## Counting the bonds

**Student:** Wertheim's association free energy contains the fractions of unbonded sites, and those depend on the density through an integral equation. How can the chemical potential come out without their density derivatives?

**Lecturer:** Because that free energy is the stationary value of another functional. We need the premises first. The fluid is classical, with $\beta=1/k_BT$, and consists of hard spheres of diameter $\sigma$. Species $i$ has number density $\rho_i(\mathbf r)$, and $\rho=\sum_i\rho_i$. The intrinsic free energy is $F=F_{\rm id}+F_{\rm hs}+F_{\rm assoc}$, where

$$\beta F_{\rm id}=\sum_i\int\rho_i\left[\ln(\rho_i\Lambda^3)-1\right]d\mathbf r ,$$

$\Lambda$ is a common thermal wavelength and $F_{\rm hs}$ is the excess free energy of the unbonded spheres. Each sphere carries bonding sites. An index $a$ labels one site of one species, $a\in i$ means that species $i$ carries it, and $\rho_a$ is the density of its carrier. Three premises define the first-order theory.

1. A site holds at most one bond.
2. Relative to the hard-sphere fluid, a pattern of bonds has a weight with one factor $\Delta_{ab}(\mathbf r,\mathbf r')=y(\mathbf r,\mathbf r')f_{ab}(\mathbf r-\mathbf r')$ per bond. Here $f_{ab}\ge0$ is the orientation-averaged Mayer function of the site attraction, independent of density, and $y>0$ is the hard-sphere cavity function, a functional of the densities. The factor is symmetric under exchange of the two ends.
3. Patterns are counted in the mean-field limit: space is divided into cells on which $\Delta$ is constant, and the cell populations are treated as large.

**Student:** None of those mentions an unbonded fraction. Where does it enter?

**Lecturer:** Through the count. Let $p$ label a kind of site in a given cell, with population $N_p$. Let $W(N)$ be the sum of the weights of all patterns, so that $\beta F_{\rm assoc}=-\ln W$. Pick one site of class $p$. It is either free or bonded to one other site. At fixed $\Delta$, therefore,

$$W(N)=W(N-e_p)+\sum_q\Delta_{pq}N_q\,W(N-e_p-e_q),$$

where subtracting $e_p$ removes one site of class $p$, and premise 3 lets us write $N_p$ for $N_p-1$. The probability that the chosen site is free is $X_p=W(N-e_p)/W(N)$. For large populations, removing one site leaves the other ratios unchanged, so the last $W$ equals $X_pX_qW(N)$. Divide by $W(N)$ and return to densities:

$$\frac1{X_a(\mathbf r)}=1+\sum_b\int\Delta_{ab}(\mathbf r,\mathbf r')\,\rho_b(\mathbf r')X_b(\mathbf r')\,d\mathbf r' . \tag{1}$$

This is the mass-action equation. The definition of $X_p$ also says that $\ln X_p$ is the change of $-\ln W$ on adding one site. Hence

$$\left.\frac{\delta\beta F_{\rm assoc}}{\delta\rho_a(\mathbf r)}\right|_\Delta=\ln X_a(\mathbf r). \tag{2}$$

## The stationary form

**Student:** That is a derivative. To get the free energy you would have to solve (1) at every density along some path and integrate.

**Lecturer:** It is enough to exhibit a functional with the same derivative and the same starting value. Treat the $X_a(\mathbf r)$ as free positive fields and define

$$\Gamma_{ab}(\mathbf r,\mathbf r')=\rho_a(\mathbf r)X_a(\mathbf r)\,\Delta_{ab}(\mathbf r,\mathbf r')\,\rho_b(\mathbf r')X_b(\mathbf r'),$$

$$Q=\sum_a\int\rho_a\left(\ln X_a-X_a+1\right)d\mathbf r-\frac12\sum_{ab}\iint\Gamma_{ab}\,d\mathbf r\,d\mathbf r' . \tag{3}$$

Each field occurs at both ends of $\Gamma$, and the symmetry of $\Delta$ makes the two contributions equal, which cancels the factor $1/2$:

$$\frac{\delta Q}{\delta X_a(\mathbf r)}=\rho_a\left[\frac1{X_a}-1-\sum_b\int\Delta_{ab}\,\rho_bX_b\,d\mathbf r'\right].$$

Where $\rho_a>0$, this vanishes precisely when (1) holds. Multiplying (1) by $\rho_aX_a$ gives that condition as a balance between bonds and bonded sites:

$$\sum_b\int\Gamma_{ab}(\mathbf r,\mathbf r')\,d\mathbf r'=\rho_a(\mathbf r)\left[1-X_a(\mathbf r)\right]. \tag{4}$$

Call the stationary value $Q^*$. When any parameter changes, the induced change of $X$ is multiplied by $\delta Q/\delta X=0$, so we may differentiate (3) with $X$ held fixed. At fixed $\Delta$, using (4),

$$\left.\frac{\delta Q^*}{\delta\rho_a}\right|_\Delta=\ln X_a-X_a+1-(1-X_a)=\ln X_a .$$

That is (2). With no sites present, $Q^*=0$ and $W=1$, so $Q^*$ and $\beta F_{\rm assoc}$ also start from the same value. They are equal. Finally, (4) turns the double integral in (3) into $\sum_a\int\rho_a(1-X_a)\,d\mathbf r$, and we obtain

$$\beta F_{\rm assoc}=\sum_i\int\rho_i\sum_{a\in i}\left(\ln X_a-\frac{X_a}2+\frac12\right)d\mathbf r . \tag{5}$$

**Student:** Equation (1) is nonlinear. It could have several positive solutions, each with its own $Q^*$.

**Lecturer:** Write $X_a=e^{\xi_a}$. Then $Q$ contains a term linear in $\xi_a$, the strictly concave term $-\rho_ae^{\xi_a}$, and terms proportional to $-e^{\xi_a(\mathbf r)+\xi_b(\mathbf r')}$, which are concave because $\Delta\ge0$. A strictly concave functional has at most one stationary point, and that point is a maximum.

**Student:** A maximum? Equilibrium should minimise something.

**Lecturer:** It minimises the grand potential with respect to the densities. The fields $X_a$ are auxiliary: we have identified $Q$ with a free energy at its stationary point and nowhere else.

## The density derivative

**Student:** You kept $\Delta$ fixed, but the cavity function changes when I add a sphere.

**Lecturer:** So there is one more term. Changing $\rho_i$ changes $\rho_a$ for every $a\in i$, and it changes $\Delta$ by $\delta\Delta=\Delta\,\delta\ln y$, because $f$ is independent of density. Stationarity still lets us hold $X$ fixed in (3):

$$\frac{\delta\beta F_{\rm assoc}}{\delta\rho_i(\mathbf r)}=\sum_{a\in i}\ln X_a(\mathbf r)-\frac12\sum_{ab}\iint\Gamma_{ab}(\mathbf r_1,\mathbf r_2)\frac{\delta\ln y(\mathbf r_1,\mathbf r_2)}{\delta\rho_i(\mathbf r)}\,d\mathbf r_1d\mathbf r_2 . \tag{6}$$

No derivative of $X$ appears. From now on let bonds form at contact:

$$f_{ab}=K_{ab}\,s(\mathbf r-\mathbf r'),\qquad s(\mathbf r)=\frac{\delta(|\mathbf r|-\sigma)}{4\pi\sigma^2},$$

where $s$ integrates to one and $K_{ab}$ is a bonding volume. In a uniform fluid $\int\Delta_{ab}\,d\mathbf r'=K_{ab}\,y$, with $y=y(\sigma)$ the contact value. For one species, (4) and (6) then give the association part of the chemical potential:

$$\beta\mu_{\rm assoc}=\sum_a\ln X_a-\frac\rho2\,\frac{d\ln y}{d\rho}\sum_a(1-X_a). \tag{7}$$

**Student:** But if I differentiate (5) at fixed $X$, I get $\ln X-X/2+1/2$ for each site. That isn't (7).

**Lecturer:** Expression (5) equals $Q$ at the stationary point, but it is not itself stationary. Its derivative with respect to $X$ is $\rho(1/X-1/2)$, which is positive for $X\le1$. Try the long way with one self-bonding site per sphere. With $x=\rho Ky$, equation (1) reads

$$xX^2=1-X,\qquad X=\frac2{1+\sqrt{1+4x}} . \tag{8}$$

Implicit differentiation gives $dX/d\ln x=-X(1-X)/(2-X)$. Multiplied by $1/X-1/2$, this is $-(1-X)/2$. Since $\rho\,d\ln x/d\rho=1+\rho\,d\ln y/d\rho$,

$$\beta\mu_{\rm assoc}=\ln X+\frac{1-X}2-\frac{1-X}2\left(1+\rho\frac{d\ln y}{d\rho}\right).$$

The term you omitted cancels the extra $(1-X)/2$ and supplies the cavity term, leaving (7).

## Complete bonding

**Student:** Strong bonding between identical spheres with two sites would give chains of all lengths. How do you get one length?

**Lecturer:** Take $M$ species in equal numbers. Give each species $i<M$ a forward site $i+$, and each species $i>1$ a backward site $i-$. Let $i+$ bond to $(i+1)-$ and to nothing else, with bonding volume $K$. A fully bonded cluster is then a chain of $M$ tangent spheres, with $2(M-1)$ sites and $M-1$ bonds.

In the uniform fluid each species has density $\rho_c=\rho/M$, and every site obeys (8) with $x=\rho_cKy$. Taking logarithms gives $2\ln X=\ln(1-X)-\ln x$. For $N_c$ spheres of each species, (5) becomes

$$\frac{\beta F_{\rm assoc}}{N_c}=(M-1)\left[1-\ln x+\ln(1-X)-X\right].$$

As $K\to\infty$, $X$ tends to zero and the last two terms vanish. What remains is $(M-1)\left[1-\ln(\rho_cK)-\ln y\right]$.

**Student:** That diverges, and it has a logarithm of the density. It is not just $-(M-1)\ln y$.

**Lecturer:** Add the ideal term, which is $M[\ln(\rho_c\Lambda^3)-1]$ per chain:

$$\frac{\beta(F_{\rm id}+F_{\rm assoc})}{N_c}=\ln(\rho_c\Lambda^3)-1+(M-1)\ln\frac{\Lambda^3}K-(M-1)\ln y(\sigma). \tag{9}$$

The density logarithm has converted $M$ ideal gases of spheres into one ideal gas of chains. The divergent term is a constant per chain, which shifts the zero of the chemical potential and drops out of the pressure. Beyond the ideal chain and the hard spheres, complete bonding contributes $-(M-1)\ln y(\sigma)$ per chain.

## Chains in a nonuniform fluid

**Student:** You used the uniform solution (8). Near a wall I don't have it.

**Lecturer:** Stationarity replaces it. Add the premise that the cavity function of a bond is the geometric mean of local contact values, $y(\mathbf r,\mathbf r')=\sqrt{y(\mathbf r)y(\mathbf r')}$. Replace $y$ by $y^\lambda$ at fixed densities. Differentiating (3) at fixed $X$, then using the symmetry of $\Gamma$ and (4), gives

$$\frac{dQ^*}{d\lambda}=-\frac12\sum_{ab}\iint\Gamma_{ab}\ln y(\mathbf r,\mathbf r')\,d\mathbf r\,d\mathbf r'=-\frac12\sum_a\int\rho_a(1-X_a)\ln y(\mathbf r)\,d\mathbf r .$$

Restrict the profiles to those that fully bonded chains can realise, so that $X_a\to0$ as $K\to\infty$. The right side then no longer depends on $\lambda$, and integration from 0 to 1 yields $F_{\rm assoc}=F_{\rm assoc}|_{y=1}+F_{\rm ch}$, with

$$\beta F_{\rm ch}=-\frac12\sum_im_i\int\rho_i(\mathbf r)\ln y(\mathbf r)\,d\mathbf r . \tag{10}$$

Here $m_i$ is the number of sites on species $i$: one for an end sphere and two for an inner sphere.

**Student:** Nothing in (10) ties neighbouring spheres together. Have you lost the connectivity?

**Lecturer:** It sits in $F_{\rm id}+F_{\rm assoc}|_{y=1}$. Let $u_i(\mathbf r)$ collect the external potential, minus the chemical potential of species $i$, plus the derivatives of $F_{\rm hs}$ and $F_{\rm ch}$, all in units of $k_BT$. By (6) with $y=1$, equilibrium requires

$$\ln(\rho_i\Lambda^3)+\sum_{a\in i}\ln X_a+u_i=0,$$

where the $X_a$ now belong to the problem with $y=1$. Put $G_a=1/X_a$, with $G=1$ for a missing end site. Insert the resulting density in (1), whose leading 1 drops out as $G_a\to\infty$:

$$\rho_i=\frac{e^{-u_i}}{\Lambda^3}G_{i-}G_{i+},\qquad G_{i+}(\mathbf r)=\frac K{\Lambda^3}\int s(\mathbf r-\mathbf r')\,e^{-u_{i+1}(\mathbf r')}G_{(i+1)+}(\mathbf r')\,d\mathbf r' . \tag{11}$$

The backward factor obeys the mirror recursion. Iteration produces one factor $s$ per bond and one factor $e^{-u_i}$ per sphere, integrated over all positions but that of sphere $i$. This is the Boltzmann distribution of a freely jointed chain in the fields $u_i$.

## The Yu–Wu form

**Student:** You still haven't said what $y(\mathbf r)$ is.

**Lecturer:** That takes a closure. With $R=\sigma/2$, define the fundamental-measure weighted densities

$$n_2(\mathbf r)=\int\rho(\mathbf r')\,\delta(R-|\mathbf r-\mathbf r'|)\,d\mathbf r',\qquad n_3(\mathbf r)=\int\rho(\mathbf r')\,\Theta(R-|\mathbf r-\mathbf r'|)\,d\mathbf r',$$

$$\mathbf n_{V2}(\mathbf r)=\int\rho(\mathbf r')\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|}\,\delta(R-|\mathbf r-\mathbf r'|)\,d\mathbf r',$$

where $\Theta$ is the unit step, and set

$$n_0=\frac{n_2}{\pi\sigma^2},\qquad\zeta=1-\frac{\mathbf n_{V2}\cdot\mathbf n_{V2}}{n_2^2}.$$

The ratio $\mathbf n_{V2}/n_2$ is an average of unit vectors, so $0\le\zeta\le1$. The Yu–Wu form follows from three choices. First, spread the sites evenly along the chain, replacing $m_i$ by $2(M-1)/M$. Second, replace the density that multiplies the logarithm in (10) by $n_0\zeta$. Third, for $n_3<1$, take

$$y=\frac1{1-n_3}+\frac{\sigma n_2\zeta}{4(1-n_3)^2}+\frac{\sigma^2n_2^2\zeta}{72(1-n_3)^3}. \tag{12}$$

Then (10) becomes

$$\beta F_{\rm ch}=\int\Phi\,d\mathbf r,\qquad\Phi=\frac{1-M}M\,n_0\,\zeta\ln y, \tag{13}$$

with $\Phi=0$ where $n_2=0$.

**Student:** So $\zeta$ doesn't follow from the counting.

**Lecturer:** It doesn't. Those three choices are additional premises, and they preserve the uniform limit. At bulk density $\rho_b$ and packing fraction $\eta=\pi\sigma^3\rho_b/6$, we have $\zeta=1$, $n_0=\rho_b=M\rho_c$, $n_3=\eta$ and $\sigma n_2=6\eta$. Equation (12) reduces to the Carnahan–Starling contact value

$$y_b=\frac1{1-\eta}+\frac{3\eta}{2(1-\eta)^2}+\frac{\eta^2}{2(1-\eta)^3}=\frac{1-\eta/2}{(1-\eta)^3},$$

and $\Phi/\rho_c=-(M-1)\ln y_b$, as (9) requires.

## A model of n-octane at a hard wall

**Student:** What can you compute at a wall without solving (11)?

**Lecturer:** The equilibrium contact density. Take for $F_{\rm hs}$ a fundamental-measure functional whose uniform limit is the Carnahan–Starling value, $k_BT(4\eta-3\eta^2)/(1-\eta)^2$ per sphere. Add $M$ times this, in units of $k_BT$, to (9) and apply $\eta\,d/d\eta$ to get the bulk pressure:

$$\frac{\beta P}{\rho_c}=1+4M\eta y_b-(M-1)\,\eta\frac{d\ln y_b}{d\eta},\qquad\frac{d\ln y_b}{d\eta}=\frac3{1-\eta}-\frac1{2-\eta}. \tag{14}$$

Let a wall potential $V(z)$ exclude all sphere centres from $z<0$. The intrinsic functional is translation invariant, so the wall's force per area balances $P$. In (11), the factors $G$ and the excess parts of $u_i$ are convolutions, so $\rho e^{\beta V}$ is continuous at the wall. Because $e^{-\beta V}$ is a unit step, we get the contact theorem:

$$\beta P=-\beta\int\rho\,\frac{dV}{dz}\,dz=\int\rho\,e^{\beta V}\frac{d\,e^{-\beta V}}{dz}\,dz=\rho(0^+).$$

Combining it with (14),

$$\frac{\rho(0^+)}{\rho_b}=(1+4\eta y_b)-\frac{M-1}M-\frac{M-1}M\,\eta\frac{d\ln y_b}{d\eta}. \tag{15}$$

**Student:** Then $\zeta$ has no effect on the contact density. Where would I see it?

**Lecturer:** In the surface free energy. Evaluate (13) on the trial profile $\rho=\rho_b\Theta(z)$. In planar geometry, with $w=z-z'$ and $|w|<R$, the weights of $n_2$, of the $z$ component of $\mathbf n_{V2}$ and of $n_3$ are $\pi\sigma$, $2\pi w$ and $\pi(R^2-w^2)$. For $|z|<R$, integrate them from $-R$ to $z$ and put $t=z/\sigma+1/2$:

$$n_2=\pi\sigma^2\rho_b\,t,\qquad n_{V2,z}=-\pi\sigma^2\rho_b\,t(1-t),\qquad n_3=\eta\,t^2(3-2t).$$

Thus $n_0=\rho_bt$ and $\zeta=t(2-t)$. For $z<-R$, $\Phi$ vanishes, and for $z>R$ it has its bulk value. Subtracting the bulk value over $z>0$ leaves the chain term's surface excess per area,

$$\gamma_{\rm ch}=k_BT\,\frac{M-1}M\,\rho_b\sigma\left[\frac12\ln y_b-\int_0^1t^2(2-t)\ln y(t)\,dt\right], \tag{16}$$

where $y(t)$ is (12) evaluated with these weighted densities.

**Student:** And for n-octane?

**Lecturer:** Represent the molecule by an assumed $M$ = 4 tangent spheres of assumed diameter $\sigma$ = 0.38 nm, at an assumed packing fraction $\eta$ = 0.4 and a temperature of 300 K. The results belong to this model, which has no attraction between chains.

The bulk sphere density is 13.9 nm$^{-3}$ and $y_b$ = 3.70, so the bonding term $-(M-1)\ln y_b$ is −3.93 in units of $k_BT$ per chain. In (15), unbonded spheres at the same packing fraction would have a contact ratio of 6.93. Merging $M$ free spheres into one molecule subtracts 0.75, and the density dependence of the cavity function subtracts another 1.31. The chains are left with $\rho(0^+)/\rho_b$ = 4.86, a contact density of 67.7 nm$^{-3}$ that balances a pressure of 280 MPa.

The chains are depleted at contact below $\eta$ = 0.18 and enriched above it, whereas unbonded spheres are enriched at every density. The figure shows the contact ratio (15) against packing fraction for $M$ = 4, with its two subtractions made one after the other. Merging the spheres into molecules dominates in the dilute fluid, where the ratio tends to $1/M$, while the cavity term is the larger subtraction at the packing fraction of the n-octane model.

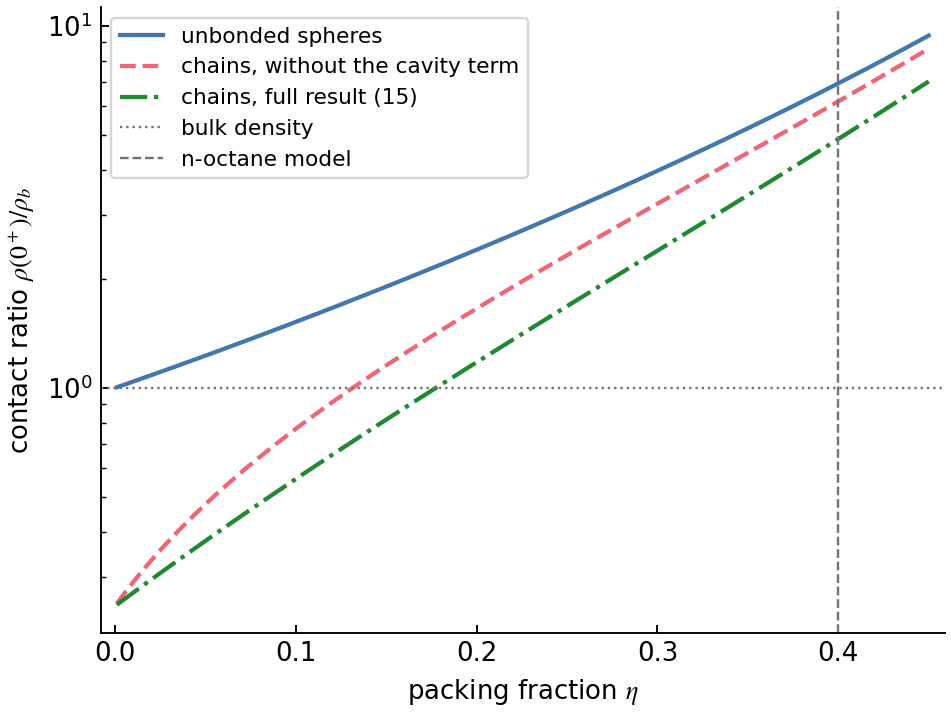

On the step profile, the integral in (16) is 0.372, and $\gamma_{\rm ch}$ = 4.65 mJ/m$^2$. Setting $\zeta=1$ in both (12) and (13) would give the smaller value 3.81 mJ/m$^2$. The factor $\zeta$ therefore raises the free-energy cost of this profile at the wall, while the equilibrium contact density is fixed by the bulk pressure (14).